# Which spin states sense a rotation equally well about every axis?

A spin-$j$ state is called anticoherent to order $t$ if $\langle(\mathbf n\cdot\mathbf J)^k\rangle$ is independent of the unit vector $\mathbf n$ for all $k\le t$. How is this related to the multipoles of the density matrix, and why does it make a good rotation sensor?

I would like to apply this to Pr³⁺ in PrPb₃, which I model as a $J=4$ multiplet on a cubic site, confined to its $\Gamma_3$ doublet. Does that doublet contain an optimal state?

---

## Answer

Set $\hbar=1$, use Condon–Shortley phases, and write

$$G=\mathbf n\cdot\mathbf J,\qquad M_k(\mathbf n)=\operatorname{Tr}(\rho\,G^k).$$

The multipole operators, with $0\le K\le 2j$ and $|Q|\le K$, are defined through Clebsch–Gordan coefficients:

$$\langle j,m'|T_{KQ}|j,m\rangle=\sqrt{\frac{K+\frac12}{j+\frac12}}\;\langle j\,m;K\,Q|j\,m'\rangle .$$

They form an orthonormal basis under the trace product, so $\rho=\sum\rho_{KQ}T_{KQ}$ with multipoles $\rho_{KQ}=\operatorname{Tr}(\rho\,T_{KQ}^\dagger)$. Take $1\le t\le 2j$. A state of order $t$ also has every lower order.

### Problem 1. Moments in terms of multipoles

*Expand $M_k(\mathbf n)$ in spherical harmonics for $k\le 2j$, and show that the multipoles of rank $k$ enter with a nonzero coefficient.*

**Solution.** A product of $k$ vector operators contains ranks up to $k$, and $J_z^k$ commutes with $J_z$, so its components have $Q=0$:

$$J_z^k=\sum_{K=0}^{k}c_{kK}\,T_{K0},\qquad c_{kK}\ \text{real}.$$

Since $J_z$ has $2j+1$ distinct eigenvalues, the operators $1,J_z,\dots,J_z^k$ are linearly independent. If $c_{kk}$ were zero, these $k+1$ operators would lie in the span of the $k$ operators $T_{00},\dots,T_{k-1,0}$. Hence $c_{kk}\ne0$.

A rotation taking $\hat{\mathbf z}$ to $\mathbf n$ turns $J_z$ into $G$, and turns $T_{K0}$ into the Hermitian operator $\sqrt{2\pi/(K+\tfrac12)}\sum_Q Y_{KQ}(\mathbf n)\,T_{KQ}^\dagger$. Taking the trace with $\rho$ gives

$$M_k(\mathbf n)=\mu_k+\sum_{K=1}^{k}c_{kK}\sqrt{\frac{2\pi}{K+\frac12}}\sum_{Q}\rho_{KQ}\,Y_{KQ}(\mathbf n).\tag{1}$$

The $K=0$ term is the same for every state:

$$\mu_k=\frac1{2j+1}\sum_{m=-j}^{j}m^k .$$

It vanishes for odd $k$, and $\mu_2=j(j+1)/3$.

### Problem 2. The multipole criterion

*Prove that a state is anticoherent to order $t$ if and only if $\rho_{KQ}=0$ for all $1\le K\le t$ and all $Q$.*

**Solution.** If these multipoles vanish, (1) gives $M_k=\mu_k$ for $k\le t$, which is independent of $\mathbf n$.

Conversely, let $M_k$ be constant for some $k$ between 1 and $t$. The spherical harmonics are linearly independent, so the coefficient of each $Y_{kQ}$ in (1) vanishes. Because $c_{kk}\neq0$, this forces $\rho_{kQ}=0$. Applying this to $k=1,\dots,t$ completes the proof.

Two tests follow. First, a state with $\langle J_z^k\rangle\ne\mu_k$ is not of order $k$. Second, the system

$$\langle J_z^k\rangle-\mu_k=\sum_{K=1}^k c_{kK}\,\rho_{K0}$$

is triangular with nonzero diagonal. Therefore $\rho_{10},\dots,\rho_{t0}$ all vanish if and only if $\langle J_z^k\rangle=\mu_k$ for all $k\le t$.

### Problem 3. The best rotation sensor

*A state is rotated by $e^{-i\theta G}$ about a known axis. Bound the axis average of the quantum Fisher information $F(\mathbf n)$ for $\theta$, and find the pure states that reach this bound on every axis.*

**Solution.** For $N$ independent copies and a locally unbiased estimator, the quantum Cramér–Rao theorem bounds the standard deviation by $\delta\theta\ge1/\sqrt{NF}$. With eigenvalues $p_\alpha$ and eigenvectors $|\alpha\rangle$ of $\rho$,

$$F=2\sum_{\alpha,\beta}\frac{(p_\alpha-p_\beta)^2}{p_\alpha+p_\beta}\,|G_{\alpha\beta}|^2 ,$$

where the sum runs over pairs with $p_\alpha+p_\beta>0$. Inserting $(p_\alpha-p_\beta)^2=(p_\alpha+p_\beta)^2-4p_\alpha p_\beta$ gives

$$F=4M_2-8\sum_{\alpha,\beta}\frac{p_\alpha p_\beta}{p_\alpha+p_\beta}\,|G_{\alpha\beta}|^2\le4M_2 .\tag{2}$$

The uniform average of $n_an_b$ over the sphere is $\delta_{ab}/3$, so $M_2$ averages to $j(j+1)/3$. Every state, pure or mixed, thus obeys

$$\min_{\mathbf n}F\le\overline F\le\frac{4j(j+1)}3 .\tag{3}$$

For a pure state, (2) reduces to $F=4(M_2-M_1^2)$, with average

$$\overline F=\frac43\left[j(j+1)-|\langle\mathbf J\rangle|^2\right].$$

The average reaches the bound if and only if $\langle\mathbf J\rangle=0$, which is order 1. In that case $F=4M_2$, and this is the same on all axes if and only if the state has order 2. Hence, **for a pure state,**

$$F(\mathbf n)=\frac{4j(j+1)}3\ \text{ for every }\mathbf n\quad\Longleftrightarrow\quad\text{anticoherence to order }2 .$$

By (3), no state has a larger average or a better worst axis. The coherent state $|j,j\rangle$ has $F=2j(1-n_z^2)$, whose average $4j/3$ is smaller by the factor $j+1$.

### Problem 4. Tetrahedron and octahedron

*Find the highest order, the Fisher information and the Majorana points of*

$$|\psi_{\rm T}\rangle=\frac{|2,2\rangle+\sqrt2\,|2,-1\rangle}{\sqrt3},\qquad|\psi_{\rm O}\rangle=\frac{|3,2\rangle-|3,-2\rangle}{\sqrt2}.$$

**Solution.** A nonzero $\rho_{KQ}$ requires two occupied values of $m$ that differ by $Q$.

For $\psi_{\rm T}$ this leaves $Q=0,\pm3$, so for $K\le2$ it suffices to examine $Q=0$. We find $\langle J_z\rangle=0$ and $\langle J_z^2\rangle=2=\mu_2$, but $\langle J_z^3\rangle=2\ne\mu_3$. The highest order is $t=2$, and $F=8$ on every axis.

For $\psi_{\rm O}$ it leaves $Q=0,\pm4$, so $Q=0$ suffices for $K\le3$. The odd moments of $J_z$ vanish and $\langle J_z^2\rangle=4=\mu_2$, but $\langle J_z^4\rangle=16$ differs from $\mu_4=$ 28. The highest order is $t=3$, and $F=16$ on every axis.

Define the Majorana points of $\sum_m\psi_m|j,m\rangle$ as the roots $\zeta=\tan(\vartheta/2)\,e^{i\varphi}$ of

$$\sum_m(-1)^{j-m}\binom{2j}{j+m}^{1/2}\psi_m\,\zeta^{j+m},$$

with one point at the south pole for each degree missing from $2j$.

For $\psi_{\rm T}$ the polynomial is proportional to $\zeta(\zeta^3-2\sqrt2)$. Its roots are the north pole and three equally spaced points at $\cos\vartheta=-1/3$, a regular tetrahedron. For $\psi_{\rm O}$ it is proportional to $\zeta(\zeta^4-1)$, giving both poles and a square on the equator, a regular octahedron.

### Problem 5. Moments in the $\Gamma_3$ doublet

*As the model of the Pr³⁺ site, assume $j=$ 4, cubic symmetry with $x,y,z$ along the fourfold axes, and a state confined to the $\Gamma_3$ doublet. This doublet is the two-dimensional eigenspace of the cubic invariant $J_x^4+J_y^4+J_z^4$. With $|m\rangle\equiv|4,m\rangle$, its basis is*

$$|a\rangle=\sqrt{\tfrac7{24}}\,\big(|4\rangle+|{-4}\rangle\big)-\sqrt{\tfrac5{12}}\,|0\rangle,\qquad|b\rangle=\frac{|2\rangle+|{-2}\rangle}{\sqrt2}.$$

*Let $P$ project on the doublet and let $\boldsymbol\sigma$ be the Pauli matrices in the basis $(a,b)$. Find $M_1$, $M_2$ and $M_3$ for $\rho=(P+\mathbf s\cdot\boldsymbol\sigma)/2$ with $|\mathbf s|\le1$.*

**Solution.** A rotation by $\pi$ about $z$ multiplies $|m\rangle$ by $(-1)^m$, and one about $y$ sends it to $(-1)^{4-m}|{-m}\rangle$. Both leave $|a\rangle$ and $|b\rangle$ unchanged, and so does their product, the rotation by $\pi$ about $x$.

Each of these rotations reverses two components of $\mathbf J$. A product of components therefore vanishes within the doublet unless the numbers of factors $J_x$, $J_y$ and $J_z$ have the same parity. In first degree nothing survives:

$$PGP=0,\qquad M_1=0.\tag{4}$$

In second degree the three squares survive. The diagonal operator $J_z^2$ has the value $28/3$ in $|a\rangle$ and $4$ in $|b\rangle$, so

$$PJ_z^2P=\tfrac{20}3P+\tfrac83\sigma_z .$$

The operators $J_\pm^2$ have no diagonal elements in this basis. From $J_\pm^2|0\rangle=6\sqrt{10}\,|{\pm2}\rangle$ and $J_\pm^2|{\mp4}\rangle=4\sqrt7\,|{\mp2}\rangle$, the element $\langle b|J_\pm^2|a\rangle$ receives $-15/\sqrt3$ from the step $0\to\pm2$ and $7/\sqrt3$ from the step $\mp4\to\mp2$. Since $J_x^2-J_y^2=(J_+^2+J_-^2)/2$,

$$P(J_x^2-J_y^2)P=-\tfrac8{\sqrt3}\,\sigma_x .$$

Combining these with $\mathbf J^2=20$ gives

$$M_2=\frac{20}3+\frac43(3n_z^2-1)\,s_z-\frac4{\sqrt3}(n_x^2-n_y^2)\,s_x .\tag{5}$$

In third degree the surviving part of $G^3$ is $n_xn_yn_zS$, where $S$ is the sum of the six orderings of $J_xJ_yJ_z$. The commutation relations reduce it to anticommutators:

$$S=\frac32\big\{J_z,\{J_x,J_y\}\big\}=\frac3{4i}\big\{J_z,\,J_+^2-J_-^2\big\}.$$

The anticommutator with $J_z$ weights each step $m\to m'$ by $m+m'$. The two ladder terms then contribute equally:

$$\langle b|S|a\rangle=\frac3{4i}\cdot2\cdot\frac{2\cdot(-15)-6\cdot7}{\sqrt3}=36\sqrt3\,i .$$

Thus $PSP=36\sqrt3\,\sigma_y$ and

$$M_3=36\sqrt3\;n_xn_yn_z\,s_y .\tag{6}$$

By (1), the doublet carries no dipole, $s_x$ and $s_z$ set its quadrupole, and $s_y$ sets its octupole.

### Problem 6. Rotation sensing with the model ion

*Find the states of the doublet that are optimal on every axis, and a measurement that extracts their Fisher information. Assume that the rotation acts instantaneously on the ion's state while the crystal axes stay fixed.*

**Solution.** All eigenvectors of $\rho$ with $p_\alpha>0$ lie in the doublet. By (4), $G_{\alpha\beta}=0$ between them, so the subtracted sum in (2) vanishes:

$$F(\mathbf n)=4M_2(\mathbf n)$$

for pure and mixed states alike. Every state of the doublet therefore has the largest possible axis average, $80/3$. By (5), it has this value on every axis if and only if $s_x=s_z=0$.

The pure states meeting this condition have $s_y=\pm1$:

$$|\pm\rangle=\frac{|a\rangle\pm i\,|b\rangle}{\sqrt2}.$$

By (6), their third moment is $\pm12$ along $(1,1,1)/\sqrt3$ and zero along $z$, so their highest order is 2.

The equal mixture $P/2$ has $\mathbf s=0$, so its octupole vanishes as well. Its fourth moment $\langle J_z^4\rangle=$ 82.7 differs from $\mu_4=$ 78.7, so its highest order is 3.

The Fisher information $F=4M_2$ from (5) is plotted against the angle between $\mathbf n$ and $z$ for $|a\rangle$, $|b\rangle$, $|\pm\rangle$ and $P/2$, all of which have $s_x=0$ and hence no dependence on the azimuth. The states $|a\rangle$ and $|b\rangle$ gain about some axes and lose about others, while $|\pm\rangle$ and $P/2$ keep $F=$ 26.7 throughout. The curves meet at 54.7°, where $n_z^2=1/3$ and the quadrupole term vanishes.

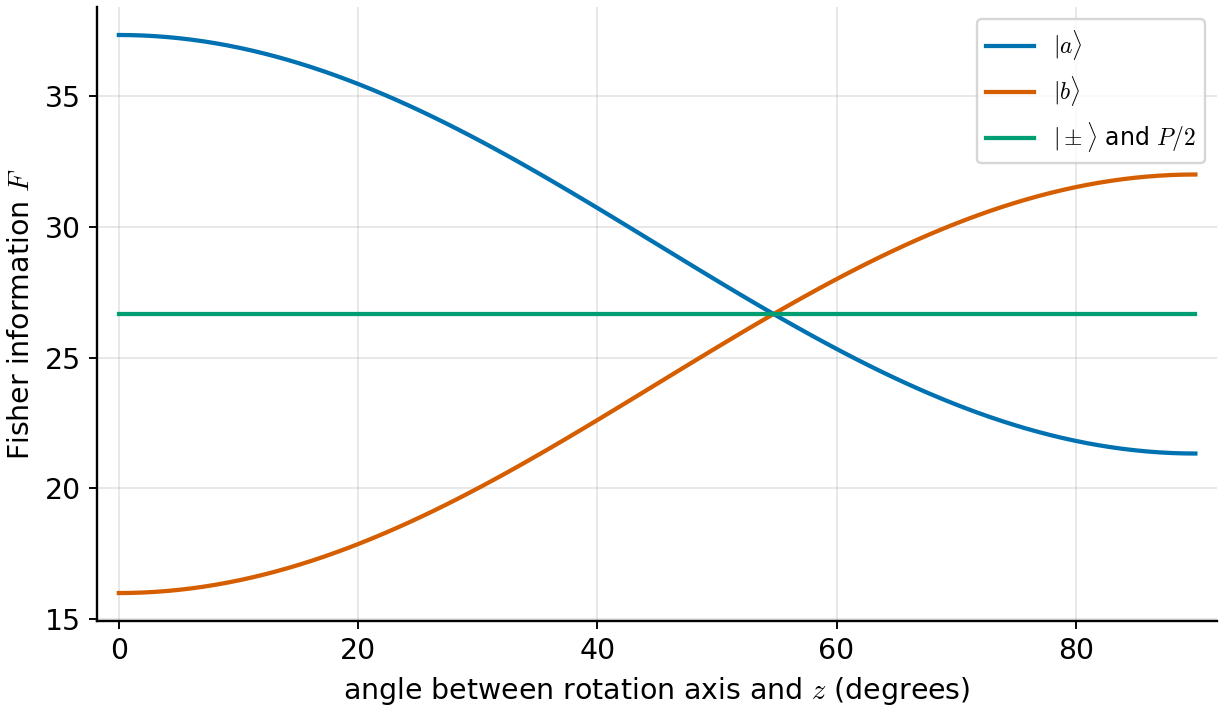

| State | $F$ about $x$ or $y$ | $F$ about $z$ | Highest order |
|---|---|---|---|
| $\lvert a\rangle$ | 21.3 | 37.3 | 1 |
| $\lvert b\rangle$ | 32 | 16 | 1 |
| $\lvert\pm\rangle$ | 26.7 | 26.7 | 2 |
| $P/2$ | 26.7 | 26.7 | 3 |

For the readout, measure $P$ directly after a rotation by a small positive angle. Equation (4) gives $(1-P)e^{-i\theta G}P=-i\theta\,GP+O(\theta^2)$, so the ion is found outside the doublet with probability $w=\theta^2M_2+O(\theta^3)$. The classical Fisher information of this two-outcome measurement is

$$\frac{(dw/d\theta)^2}{w(1-w)}\;\longrightarrow\;4M_2=F\qquad(\theta\to0).$$

The same measurement thus reaches $F$ in this limit for every axis.

For an assumed $N=$ 100 independent model ions in $|+\rangle$, $|-\rangle$ or $P/2$, the Cramér–Rao bound is $\delta\theta\ge$ 0.0194 rad about any axis. The coherent state $|4,4\rangle$ gives $\delta\theta\ge$ 0.0354 rad about its best axes and no information about rotations around $z$. Within the model, the two states $|\pm\rangle$ and all their mixtures are optimal rotation sensors, with $F=4j(j+1)/3=80/3$ on every axis.